# Spin contamination and the half exchange energy of the broken-symmetry determinant

## 1. Model and conventions

I consider two electrons in two real, orthonormal spatial orbitals $a$ and $b$, one on each atom of a symmetric bond. I set both site energies to zero and keep two couplings: a hopping element $-t$ between the orbitals, and a repulsion $U$ that is paid when both electrons occupy the same orbital. With $t>0$ and $U>0$, these premises define the Hubbard dimer,

$$
H=-t\sum_{\sigma=\alpha,\beta}\left(c^\dagger_{a\sigma}c_{b\sigma}+c^\dagger_{b\sigma}c_{a\sigma}\right)+U\left(n_{a\alpha}n_{a\beta}+n_{b\alpha}n_{b\beta}\right).
$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ in orbital $i$, and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. I measure spin in units of $\hbar$, so $S^2$ has the eigenvalue 0 in a singlet and 2 in a triplet. By the exchange energy I mean the gap $J=E_T-E_0$ between the triplet and the lowest singlet.

The sector with spin projection $M_S=0$ is spanned by the four states

$$
|ij\rangle=c^\dagger_{i\alpha}c^\dagger_{j\beta}|0\rangle ,\qquad i,j\in\{a,b\},
$$

with the $\alpha$ operator written first. Each hopping term is a product of two fermion operators and passes a creation operator of the other spin without a change of sign. It therefore changes one index of $|ij\rangle$ with amplitude $-t$. In the order $aa, ab, ba, bb$ I obtain

$$
H=\begin{pmatrix}U&-t&-t&0\\-t&0&0&-t\\-t&0&0&-t\\0&-t&-t&U\end{pmatrix}.\tag{1}
$$

I need $S^2$ in the same basis. For $M_S=0$ the identity $S^2=S_-S_++S_z(S_z+1)$ reduces to $S^2=S_-S_+$. The raising operator turns $|ij\rangle$ into $c^\dagger_{i\alpha}c^\dagger_{j\alpha}|0\rangle$. The lowering operator then flips either spin, giving $c^\dagger_{i\alpha}c^\dagger_{j\beta}|0\rangle+c^\dagger_{i\beta}c^\dagger_{j\alpha}|0\rangle$. Anticommuting the operators in the second term makes it $-|ji\rangle$, so

$$
S^2=1-P,\qquad P|ij\rangle=|ji\rangle .\tag{2}
$$

States that are symmetric in the two indices are singlets, and antisymmetric ones are triplets.

## 2. The eigenstates

Guided by Eq. (2), I form a covalent singlet, an ionic singlet and a triplet:

$$
|C\rangle=\frac{|ab\rangle+|ba\rangle}{\sqrt2},\qquad
|I\rangle=\frac{|aa\rangle+|bb\rangle}{\sqrt2},\qquad
|T\rangle=\frac{|ab\rangle-|ba\rangle}{\sqrt2}.
$$

The fourth state, $(|aa\rangle-|bb\rangle)/\sqrt2$, is a singlet eigenstate of Eq. (1) with energy $U$. In $H|T\rangle$ the hopping amplitudes cancel, so $E_T=0$. The $M_S=1$ partner of $|T\rangle$ is the single determinant $c^\dagger_{a\alpha}c^\dagger_{b\alpha}|0\rangle$. It has the same energy, because the Pauli principle blocks its hopping and neither orbital is doubly occupied.

The remaining two states are coupled:

$$
H|C\rangle=-2t|I\rangle,\qquad H|I\rangle=-2t|C\rangle+U|I\rangle .\tag{3}
$$

Their secular equation is $E(E-U)=4t^2$. One root lies above $U$. The other is negative and is thus the ground-state energy,

$$
E_0=\frac{U-\sqrt{U^2+16t^2}}{2},\qquad J=-E_0 .\tag{4}
$$

I write the unnormalised ground state as $|C\rangle+x_0|I\rangle$. Equation (3) gives $-2tx_0=E_0$ and $-2t+Ux_0=E_0x_0$, from which

$$
x_0=\frac{2t}{U-E_0},\qquad x_0^2=\frac{-E_0}{U-E_0}<1 .\tag{5}
$$

To take the limit of large $U$, I introduce $\lambda=2t/U$, in terms of which $E_0=\tfrac12U\left(1-\sqrt{1+4\lambda^2}\right)$. The binomial series, convergent for $\lambda<1/2$, gives

$$
E_0=-U\left(\lambda^2-\lambda^4+2\lambda^6-\dots\right)=-\frac{4t^2}{U}+\frac{16t^4}{U^3}-\frac{128t^6}{U^5}+\dots\tag{6}
$$

The leading term of the exchange energy is $4t^2/U$.

## 3. The spin of a single determinant

I now restrict the wavefunction to one determinant, with an $\alpha$ electron in a normalised orbital $\psi_\alpha$ and a $\beta$ electron in a normalised orbital $\psi_\beta$. With site coefficients $\psi_{\sigma i}$ it reads

$$
|\Phi\rangle=\sum_{i,j}\psi_{\alpha i}\,\psi_{\beta j}\,|ij\rangle .
$$

Because the spins differ, this state is normalised whatever the overlap of the two spatial orbitals. The expectation value of the index exchange factorises:

$$
\langle\Phi|P|\Phi\rangle=\sum_{i,j}\psi^*_{\alpha i}\psi^*_{\beta j}\psi_{\alpha j}\psi_{\beta i}
=\langle\psi_\alpha|\psi_\beta\rangle\langle\psi_\beta|\psi_\alpha\rangle .
$$

With Eq. (2) I find

$$
\langle S^2\rangle=1-\left|\langle\psi_\alpha|\psi_\beta\rangle\right|^2 .\tag{7}
$$

I call this departure from the singlet value 0 the spin contamination. It vanishes when the orbitals coincide up to a phase and reaches 1 when they are orthogonal. The Hamiltonian did not enter Eq. (7).

## 4. The determinant of lowest energy

The unrestricted Hartree–Fock (UHF) solution is the determinant of this family with the lowest energy. Up to an overall phase, any normalised orbital of the model can be written

$$
\psi_\sigma=\cos\frac{\gamma_\sigma}{2}\,a+e^{i\chi_\sigma}\sin\frac{\gamma_\sigma}{2}\,b,\qquad 0\le\gamma_\sigma\le\pi .
$$

I abbreviate $p_\sigma=\sin\gamma_\sigma$, which lies between 0 and 1, and $z_\sigma=\cos\gamma_\sigma$. This orbital has the hopping energy $-tp_\sigma\cos\chi_\sigma$ and the site populations $(1+z_\sigma)/2$ on $a$ and $(1-z_\sigma)/2$ on $b$. The probability that both electrons share a site is

$$
\frac{(1+z_\alpha)(1+z_\beta)+(1-z_\alpha)(1-z_\beta)}{4}=\frac{1+z_\alpha z_\beta}{2}.
$$

I multiply this by $U$, add the hopping energies and use $p_\sigma^2+z_\sigma^2=1$ to complete a square:

$$
E=\sum_\sigma\left(-tp_\sigma\cos\chi_\sigma+\frac U4p_\sigma^2\right)+\frac U4\left(z_\alpha+z_\beta\right)^2 .\tag{8}
$$

Each term of the sum is smallest for $\chi_\sigma=0$ and $p_\sigma=\min(1,\lambda)$. Since the two $p_\sigma$ are then equal, I can choose $z_\beta=-z_\alpha$, which makes the last, non-negative term vanish. All three terms are at their minima together, so this is the global minimum within the family.

The minimum therefore lies among the mirror-image pairs $\gamma_\alpha=\pi/2-2\theta$, $\gamma_\beta=\pi/2+2\theta$. In terms of the bonding and antibonding orbitals $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$, these are

$$
\psi_\alpha=g\cos\theta+u\sin\theta,\qquad \psi_\beta=g\cos\theta-u\sin\theta .\tag{9}
$$

Reversing the sign of $\theta$ interchanges the sites and leaves the energy unchanged, so I take $0\le\theta\le\pi/4$. The overlap is $\cos^2\theta-\sin^2\theta=\cos2\theta$, and Eq. (7) becomes

$$
\langle S^2\rangle=1-\cos^22\theta=\sin^22\theta .\tag{10}
$$

Each site holds one electron on average, but the spin population $n_\alpha-n_\beta$ has the mean value $+\sin2\theta$ on $a$ and $-\sin2\theta$ on $b$. For $\theta>0$ the determinant thus lacks the mirror symmetry of $H$, and I call it the broken-symmetry (BS) determinant.

With $x=\cos2\theta=p_\alpha=p_\beta$, Eq. (8) reduces to

$$
E(x)=-2tx+\frac U2x^2 .\tag{11}
$$

For $U\le2t$ the minimum is at $x=1$. This is the restricted determinant, with both electrons in $g$, with $\langle S^2\rangle=0$ and with energy $E_R=-2t+U/2$. For $U>2t$ the minimum moves to $x=\lambda<1$, and

$$
\boxed{\;\cos2\theta=\frac{2t}{U},\qquad \langle S^2\rangle=1-\frac{4t^2}{U^2},\qquad E_{BS}=-\frac{2t^2}{U}\;}\tag{12}
$$

The energy gained by breaking the symmetry is $E_R-E_{BS}=(U-2t)^2/(2U)$. Both this gain and the contamination go to zero as $U$ approaches $2t$ from above.

## 5. Why half of the exchange energy is missing

The energy in Eq. (12) is half the leading term of Eq. (6). For a comparison at finite $U>2t$, I rationalise Eq. (4) to $J=8t^2/\left(U+\sqrt{U^2+16t^2}\right)$ and divide:

$$
\frac{E_T-E_{BS}}{J}=\frac{1+\sqrt{1+4\lambda^2}}{4}.\tag{13}
$$

This ratio falls monotonically from $(1+\sqrt5)/4$ at the threshold $\lambda=1$ to $1/2$ as $\lambda\to0$.

To locate the missing half, I expand the determinant in the states of Section 2. The coefficients of $\psi_\alpha$ on $a$ and $b$ are $(\cos\theta\pm\sin\theta)/\sqrt2$, and those of $\psi_\beta$ are the same in reverse order. Multiplying them gives $x/2$ for both $|aa\rangle$ and $|bb\rangle$, $(1+\sin2\theta)/2$ for $|ab\rangle$ and $(1-\sin2\theta)/2$ for $|ba\rangle$. Collecting terms,

$$
|\Phi\rangle=\frac{|C\rangle+x|I\rangle}{\sqrt2}+\frac{\sin2\theta}{\sqrt2}\,|T\rangle .\tag{14}
$$

The weight of the triplet is therefore

$$
w=\frac{\sin^22\theta}{2}=\frac{\langle S^2\rangle}{2}.\tag{15}
$$

At the UHF minimum the singlet part has the ionic-to-covalent amplitude ratio $x=2t/U$. By Eq. (5), $x/x_0=1-E_0/U$, which tends to 1 as $\lambda\to0$. The singlet part thus has the ionic admixture of the ground state to leading order. In the same limit, however, $w\to1/2$: half of the norm belongs to the triplet, which gains no energy from hopping.

## 6. Removing the triplet

I normalise the singlet part of Eq. (14) and call its energy $E_S$:

$$
|S\rangle=\frac{|C\rangle+x|I\rangle}{\sqrt{1+x^2}},\qquad E_S=\langle S|H|S\rangle .
$$

Then $|\Phi\rangle=\sqrt{1-w}\,|S\rangle+\sqrt w\,|T\rangle$. Since $|T\rangle$ is an eigenstate of $H$ and is orthogonal to $|S\rangle$, the cross terms in the energy vanish:

$$
E_{BS}=(1-w)E_S+wE_T .
$$

Solving for $E_S$ and inserting Eq. (15), I obtain the projection formula

$$
\boxed{\;E_S=\frac{2E_{BS}-\langle S^2\rangle E_T}{2-\langle S^2\rangle}\;}\tag{16}
$$

Its right side can be evaluated from two single determinants, the BS one and the $M_S=1$ triplet. Written for the gap, it is

$$
E_T-E_S=\frac{2\,(E_T-E_{BS})}{2-\langle S^2\rangle}.
$$

The factor multiplying $E_T-E_{BS}$ grows from 1 for an uncontaminated determinant to 2 for $\langle S^2\rangle=1$. Inserting Eq. (12) and $E_T=0$, and expanding the geometric series for $\lambda<1$, gives

$$
E_S=-\frac{4t^2U}{U^2+4t^2}=-\frac{4t^2}{U}+\frac{16t^4}{U^3}-\frac{64t^6}{U^5}+\dots\tag{17}
$$

Comparison with Eq. (6) shows that projection restores the leading term $-4t^2/U$ and the fourth-order term as well.

I can also find the remaining error in closed form. For any $x$, Eq. (3) gives $E_S(x)=(Ux^2-4tx)/(1+x^2)$. Subtracting $E_0$ produces the numerator $(U-E_0)x^2-4tx-E_0$, which by Eq. (5) is a perfect square times $U-E_0$:

$$
E_S(x)-E_0=\frac{(U-E_0)(x-x_0)^2}{1+x^2}.\tag{18}
$$

The error arises because I chose $x$ to minimise the energy before projection. Minimising $E_S(x)$ instead would give $x=x_0$ and the eigenvalue $E_0$. At the UHF value $x=\lambda$, the difference $x-x_0=-\lambda E_0/(U-E_0)$ is positive and has the leading term $\lambda^3$. The error therefore begins with $U\lambda^6=64t^6/U^5$, in agreement with the two series.

Three inequalities now follow for $U>2t>0$. The secular equation gives $E_0=-4t^2/(U-E_0)$, which lies above $-4t^2/U$ because $E_0<0$. Equation (18) places $E_S$ above $E_0$. Finally, $E_S=2E_{BS}/(1+\lambda^2)$ lies below the negative $E_{BS}$ because $\lambda<1$. Together,

$$
-\frac{4t^2}{U}<E_0<E_S<E_{BS}<E_T=0 .\tag{19}
$$

## 7. Illustration: ethylene twisted by 70°

I model the $\pi$ bond of ethylene by one $p$ orbital on each carbon, perpendicular to the C–C axis, and treat the two orbitals as orthonormal. I take the rest of the molecule as a rigid frame that adds the same energy to every state at a given twist angle $\varphi$, so it drops out of the gaps.

After the twist, orbital $b$ has a component $\cos\varphi$ parallel to $a$ and a component $\sin\varphi$ perpendicular to it. I assume that the parallel component couples to $a$ with strength $t_0$, that the perpendicular one does not couple, and that $U$ is independent of the angle. Thus

$$
t=t_0\cos\varphi,\qquad 0\le\varphi<\pi/2 .
$$

I use the assumed parameters $t_0$ = 3 eV and $U$ = 5 eV, so all the numbers below belong to this model. The condition $U>2t$ becomes $\cos\varphi<U/(2t_0)$, which is met beyond a twist of 33.6°.

At $\varphi$ = 70° the hopping is $t$ = 1.026 eV and $\lambda$ = 0.410, so Eq. (12) applies. The orbital mixing angle is $\theta$ = 32.9°, and the spin populations on the carbons are ±0.912. The contamination is $\langle S^2\rangle$ = 0.832, corresponding to a triplet weight $w$ = 0.416.

With energies measured from the triplet, the five expressions for the singlet energy give:

| Expression | Energy (eV) | Implied gap divided by $J$ |
|---|---|---|
| Restricted determinant, $E_R$ | 0.448 | -0.610 |
| BS determinant, Eq. (12) | -0.421 | 0.573 |
| Projected singlet, Eq. (16) | -0.721 | 0.982 |
| Lowest eigenvalue, Eq. (4) | -0.734 | 1 |
| Leading term, $-4t^2/U$ | -0.842 | 1.147 |

The restricted determinant lies above the triplet and so gives the gap the wrong sign. The BS determinant gives the right sign but 57.3% of the model's exchange energy $J$ = 0.734 eV, more than half, as Eq. (13) requires at finite $\lambda$.

Projection multiplies the BS gap by 1.712 and brings it to 98.2% of $J$. The projected singlet has the ionic amplitude ratio $x$ = 0.410, against $x_0$ = 0.358 in the ground state. By Eq. (18), this mismatch accounts for the remaining 13.6 meV.

The BS gap sinks towards half of $J$ as the two $p$ orbitals turn perpendicular, while the projected gap approaches $J$ from below and the leading term $4t^2/U$ approaches it from above. The figure shows each gap divided by $J$ against the twist angle, at fixed $t_0$ = 3 eV and $U$ = 5 eV. Below 33.6° the UHF solution is the restricted determinant, which has no triplet part to remove, so its curve and the projected one coincide.

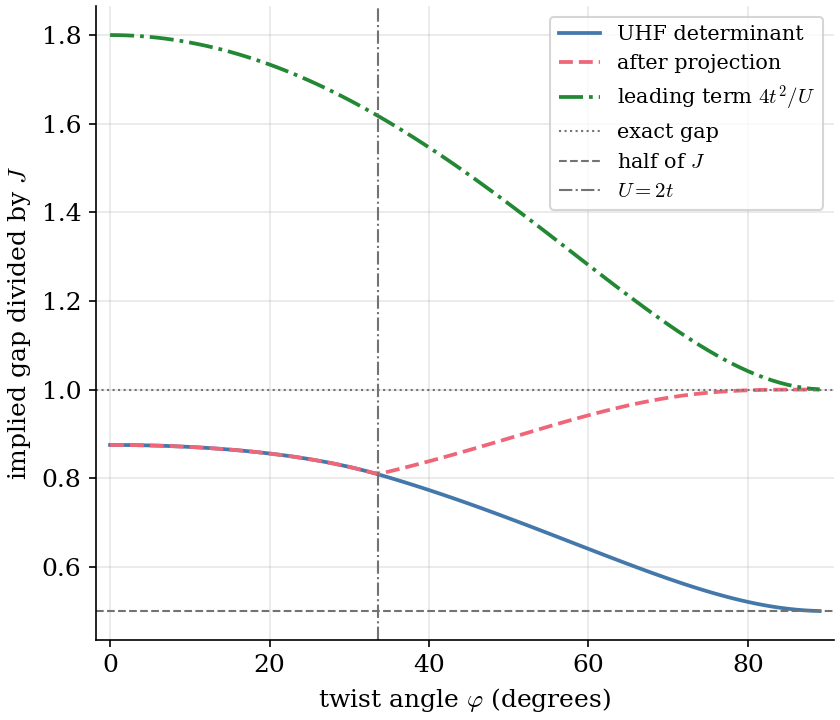

